# Solution key: time lag of an unbranched linear reaction sequence

## Problem

A source of constant rate $r$ feeds the first of $n$ intermediates, which react one after another to a product P:

$$
\xrightarrow{\;r\;}\mathrm X_1\rightleftharpoons \mathrm X_2\rightleftharpoons\cdots\rightleftharpoons \mathrm X_n\longrightarrow \mathrm P .
$$

Find the long-time line that the product concentration approaches, its intercept with the time axis (the time lag), and the leading growth of the product at early time. Apply the result to the appearance of CO when methane is oxidised by OH at low conversion in the afterglow of a process plasma.

**Premises and conventions**

1. The volume is closed, well mixed, isothermal and constant. Concentrations are $x_i$ for $\mathrm X_i$ and $p$ for P.
2. Step $i$ converts $\mathrm X_i$ into $\mathrm X_{i+1}$, and step $n$ converts $\mathrm X_n$ into P. The forward coefficients $k_i$ are first order, constant and positive.
3. The reverse coefficient of step $i$ is $k_i'\ge 0$ for $i=1,\dots,n-1$. The last step is irreversible. The source has no reverse reaction, so we set $k_0'=0$.
4. There are no side reactions, and P is not consumed.
5. The source starts at $t=0$, when $x_i=0$ for all $i$ and $p=0$.

## (a) Rate equations and mass balance (3 marks)

The net rates of the steps are

$$
J_0=r,\qquad J_i=k_ix_i-k_i'x_{i+1}\quad(1\le i<n),\qquad J_n=k_nx_n .
$$

Each intermediate gains from the step before it and loses to the step after it:

$$
\frac{dx_i}{dt}=J_{i-1}-J_i,\qquad \frac{dp}{dt}=J_n. \tag{1}
$$

Collect the $x_i$ in a column $\mathbf x$, and let $\mathbf e_m$ be the column with 1 in place $m$ and 0 elsewhere. Then

$$
\frac{d\mathbf x}{dt}=-K\mathbf x+r\,\mathbf e_1, \tag{2}
$$

where $K$ is tridiagonal with the elements

$$
K_{ii}=k_i+k_{i-1}',\qquad K_{i+1,i}=-k_i,\qquad K_{i,i+1}=-k_i' .
$$

Adding all equations (1) cancels every internal rate and leaves $d(p+\sum_i x_i)/dt=r$. With the empty initial state,

$$
p(t)=rt-\sum_{i=1}^n x_i(t). \tag{3}
$$

The product therefore lags behind the supplied amount $rt$ by the amount held in the intermediates.

## (b) The relaxation eigenvalues are real and positive (4 marks)

The relaxation eigenvalues $\lambda_1,\dots,\lambda_n$ are the eigenvalues of $K$, counted with multiplicity.

Cut the chain after every irreversible step. At such a step $b$ the element $K_{b,b+1}=-k_b'$ vanishes, so $K$ is block lower triangular. Its eigenvalues are those of the diagonal blocks taken together. Consider one block, which runs from $\mathrm X_a$ to $\mathrm X_b$. Its inner steps have $k_i'>0$, and its last step leaves the block irreversibly.

Define positive weights by $\pi_a=1$ and $k_i\pi_i=k_i'\pi_{i+1}$ for $a\le i<b$, and let $\Pi$ be the diagonal matrix of these weights. Write $K_B$ for the block and put $x_i=\pi_iu_i$. The net rates inside the block become

$$
J_i=k_i\pi_i(u_i-u_{i+1})\quad(a\le i<b),\qquad J_b=k_b\pi_bu_b .
$$

Without inflow, component $i$ of $K_B\Pi\mathbf u$ is $J_i-J_{i-1}$, with $J_{a-1}=0$. Multiplying by $u_i$, summing over the block and collecting the terms of each $J_i$ gives

$$
\mathbf u^{\mathsf T}K_B\Pi\,\mathbf u=\sum_{i=a}^{b-1}k_i\pi_i(u_i-u_{i+1})^2+k_b\pi_bu_b^2 . \tag{4}
$$

The right side is a sum of non-negative terms. It vanishes if and only if $u_b=0$ and all $u_i$ are equal, which means $\mathbf u=0$.

The matrix $K_B\Pi$ is also symmetric, because its elements next to the diagonal are $-k_i\pi_i$ and $-k_i'\pi_{i+1}$, which are equal by the choice of weights. Hence $K_B\Pi$ is symmetric and positive definite. The similarity transformation

$$
\Pi^{-1/2}K_B\,\Pi^{1/2}=\Pi^{-1/2}(K_B\Pi)\,\Pi^{-1/2}
$$

turns $K_B$ into a symmetric positive definite matrix with the same eigenvalues. All $\lambda_j$ are therefore real and positive. It follows that $K$ has an inverse and that $e^{-Kt}\to0$ as $t\to\infty$. This also holds when eigenvalues coincide, since powers of $t$ times decaying exponentials still tend to zero.

## (c) The long-time line (4 marks)

The solution of (2) with $\mathbf x(0)=0$ is

$$
\mathbf x(t)=r\int_0^t e^{-Ks}\mathbf e_1\,ds
=\left(I-e^{-Kt}\right)\mathbf x^{\mathrm{ss}},\qquad \mathbf x^{\mathrm{ss}}=rK^{-1}\mathbf e_1 . \tag{5}
$$

By (b), $\mathbf x$ tends to the steady state $\mathbf x^{\mathrm{ss}}$. There all net rates in (1) are equal, so the steady rate of product formation is $r_{\mathrm{ss}}=J_n=J_0=r$.

Let $\mathbf 1^{\mathsf T}$ be the row of ones, which adds the components of a column. Inserting (5) in (3) gives

$$
p(t)=r_{\mathrm{ss}}\,(t-t_{\mathrm{lag}})+\mathbf 1^{\mathsf T}e^{-Kt}\mathbf x^{\mathrm{ss}},\qquad
t_{\mathrm{lag}}=\mathbf 1^{\mathsf T}K^{-1}\mathbf e_1=\frac1r\sum_{i=1}^n x_i^{\mathrm{ss}} . \tag{6}
$$

The last term of $p(t)$ tends to zero. The product thus approaches the line $r_{\mathrm{ss}}(t-t_{\mathrm{lag}})$, which meets the time axis at $t_{\mathrm{lag}}$. The lag is the steady content of all intermediates divided by the throughput.

**Side of approach.** The off-diagonal elements of $-K$ are non-negative. For a large enough number $c$, all elements of $cI-K$ are non-negative, and so are those of $e^{-Kt}=e^{-ct}e^{(cI-K)t}$. By the integral in (5), no concentration $x_i$ becomes negative, and the components of $\mathbf x^{\mathrm{ss}}$ are non-negative too. The column $e^{-Kt}\mathbf x^{\mathrm{ss}}$ is then non-negative. It is not zero, because $e^{-Kt}$ is invertible and $\mathbf x^{\mathrm{ss}}\neq0$. Its sum is positive, so $p(t)$ lies above the line at every finite $t\ge 0$ and approaches it from above.

## (d) The lag is the sum of the relaxation times (5 marks)

Equation (6) contains the sum of the first column of $K^{-1}$. The sum of the relaxation times $1/\lambda_j$ is the sum of the eigenvalues of $K^{-1}$, which is its trace. It remains to show that these two sums agree.

Column $m$ of $K^{-1}$ is the solution $\mathbf z$ of $K\mathbf z=\mathbf e_m$. It describes a steady state with a unit source at $\mathrm X_m$. With

$$
j_0=0,\qquad j_i=k_iz_i-k_i'z_{i+1}\quad(1\le i<n),\qquad j_n=k_nz_n,
$$

row $i$ of this equation reads $j_i-j_{i-1}=1$ for $i=m$ and $j_i-j_{i-1}=0$ otherwise. Hence $j_i=0$ for $i<m$ and $j_i=1$ for $i\ge m$. All steps from $m$ onward carry unit net rate. Solving them backward from the end gives

$$
z_n=\frac1{k_n},\qquad z_i=\frac{1+k_i'z_{i+1}}{k_i}\quad(i=n-1,\dots,m).
$$

These equations do not contain $m$ except as the place where the recursion stops. Define $y_1,\dots,y_n$ by running the recursion down to $i=1$:

$$
y_n=\frac1{k_n},\qquad y_i=\frac{1+k_i'y_{i+1}}{k_i}. \tag{7}
$$

Then

$$
(K^{-1})_{im}=y_i\qquad\text{for all } i\ge m .
$$

The choice $m=1$ gives the first column, $(K^{-1})_{i1}=y_i$. The choice $m=i$ gives the diagonal, $(K^{-1})_{ii}=y_i$. The element in row $i$ of the first column therefore equals the diagonal element in the same row, and

$$
\boxed{\,t_{\mathrm{lag}}=\sum_{i=1}^n y_i=\operatorname{tr}K^{-1}=\sum_{j=1}^n\frac1{\lambda_j}\,} \tag{8}
$$

## (e) The lag in terms of the rate coefficients (2 marks)

Inserting recursion (7) into itself until it ends at $y_n$ gives

$$
t_{\mathrm{lag}}=\sum_{i=1}^{n}\sum_{m=i}^{n}\frac1{k_m}\prod_{l=i}^{m-1}\frac{k_l'}{k_l}, \tag{9}
$$

where the empty product for $m=i$ equals 1. The terms with $m=i$ add up to $\sum_i1/k_i$. All other terms contain at least one reverse coefficient and are non-negative, so reverse steps cannot shorten the lag when the forward coefficients are fixed.

If all steps are irreversible, the other terms vanish and

$$
t_{\mathrm{lag}}=\sum_{i=1}^n\frac1{k_i}. \tag{10}
$$

This agrees with (8), because $K$ is then lower triangular with the eigenvalues $k_1,\dots,k_n$. The order of the steps has no influence on the lag in this case.

## (f) Early time (3 marks)

Expanding the exponential in (5) and integrating term by term gives

$$
\mathbf x(t)=r\sum_{q=0}^{\infty}(-K)^q\mathbf e_1\,\frac{t^{q+1}}{(q+1)!}.
$$

Since $K$ is tridiagonal, each factor $-K$ moves an entry of a column by at most one place. Starting from place 1, at least $n-1$ factors are needed to reach place $n$. With exactly $n-1$ factors every move must go forward, and the element is $k_1k_2\cdots k_{n-1}$. Hence

$$
x_n(t)=r\,k_1\cdots k_{n-1}\frac{t^n}{n!}+O(t^{n+1}).
$$

Integrating $dp/dt=k_nx_n$ from $p(0)=0$ yields

$$
\boxed{\,p(t)=r\,k_1k_2\cdots k_n\,\frac{t^{n+1}}{(n+1)!}+O(t^{n+2})\,} \tag{11}
$$

The reverse coefficients do not enter the leading term. The product of $n$ first-order steps behind a constant source starts with the power $n+1$: one power comes from the source and one from each step.

## (g) Numerical illustration: CO from methane and OH (4 marks)

**Model.** In a model afterglow, methane is mixed at $t=0$ with OH, H and O₂. The concentrations are [CH₄] = 10¹² cm⁻³, [OH] = 10¹² cm⁻³, [H] = 5 × 10¹¹ cm⁻³ and [O₂] = 10¹³ cm⁻³, and they are treated as constant. The model assumes the following sequence and the listed bimolecular rate coefficients. Step 0 is the source.

| Step | Reaction | Assumed coefficient / cm³ s⁻¹ |
|---|---|---|
| 0 | CH₄ + OH → CH₃ + H₂O | 10⁻¹⁴ |
| 1, forward | CH₃ + OH → CH₂OH + H | 5 × 10⁻¹² |
| 1, reverse | CH₂OH + H → CH₃ + OH | 10⁻¹⁰ |
| 2 | CH₂OH + O₂ → CH₂O + HO₂ | 10⁻¹¹ |
| 3 | CH₂O + OH → HCO + H₂O | 10⁻¹¹ |
| 4 | HCO + O₂ → CO + HO₂ | 5 × 10⁻¹² |

The intermediates are $\mathrm X_1=\mathrm{CH_3}$, $\mathrm X_2=\mathrm{CH_2OH}$, $\mathrm X_3=\mathrm{CH_2O}$ and $\mathrm X_4=\mathrm{HCO}$, so $n=4$, and P is CO.

**First-order coefficients.** Multiplying each bimolecular coefficient by the constant concentration of the partner gives

- $k_1$ = 5.00 s⁻¹ and $k_1'$ = 50.0 s⁻¹,
- $k_2$ = 100 s⁻¹, $k_3$ = 10.0 s⁻¹ and $k_4$ = 50.0 s⁻¹.

The source rate is the coefficient of step 0 times [CH₄][OH], that is $r$ = 1.00 × 10¹⁰ cm⁻³ s⁻¹.

**Lag from the steady state.** Recursion (7), with $k_2'=k_3'=0$, gives $y_4$ = 0.0200 s, $y_3$ = 0.100 s, $y_2$ = 0.0100 s and $y_1$ = 0.300 s. Their sum is

$t_{\mathrm{lag}}$ = **0.430 s**.

The forward terms $\sum_i1/k_i$ contribute 0.330 s. The reverse reaction contributes the remaining $k_1'/(k_1k_2)$ = 0.100 s.

**Lag from the eigenvalues.** The matrix splits into a block for CH₃ and CH₂OH and two single entries, $k_3$ and $k_4$. The block has trace $k_1+k_1'+k_2$ and determinant $k_1(k_2+k_1')-k_1k_1'=k_1k_2$, so

$$
\lambda_{\pm}=\tfrac12\left[k_1+k_1'+k_2\pm\sqrt{(k_1+k_1'+k_2)^2-4k_1k_2}\,\right].
$$

The values are $\lambda_-$ = 3.30 s⁻¹ and $\lambda_+$ = 152 s⁻¹. The sum $1/\lambda_-+1/\lambda_++1/k_3+1/k_4$ is 0.430 s, in agreement with (8).

**CO at a later time.** At $t$ = 2 s the line $r(t-t_{\mathrm{lag}})$ gives [CO] = 1.570 × 10¹⁰ cm⁻³. The full expression (6) gives 1.571 × 10¹⁰ cm⁻³, which lies above the line by 0.043 percent of the line's value.

The CO curve starts out flat, then bends upward and approaches the long-time line from above. The plot shows [CO] against time together with this line and the supplied amount $rt$, for the constant concentrations and assumed coefficients of the model. The long-time line runs parallel to $rt$ and passes through zero at the marked lag of 0.430 s.

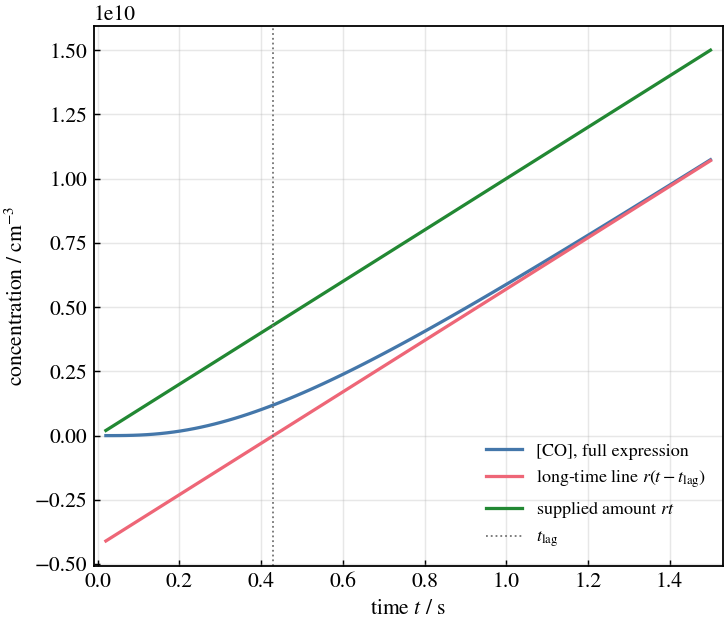

**Consistency of the constant concentrations.** Up to time $t$ the net extent of step $i$ equals $p+\sum_{j>i}x_j$. By (3) and the non-negative concentrations, it lies between 0 and $rt$. The supplied amount $rt$ is 2.0 percent of [CH₄] at the chosen time. The listed steps remove at most $3rt$ of OH and $2rt$ of O₂, and they release at most $rt$ of H. These bounds are 6.0, 0.40 and 4.0 percent of the respective concentrations. In the model, the turnover of the sequence thus stays below a tenth of each concentration that was held constant.

**Early time.** With $n=4$, equation (11) gives [CO] $\approx r\,k_1k_2k_3k_4\,t^5/5!$ to leading order. CO appearance starts with the fifth power of time and ends on a straight line delayed by 0.430 s.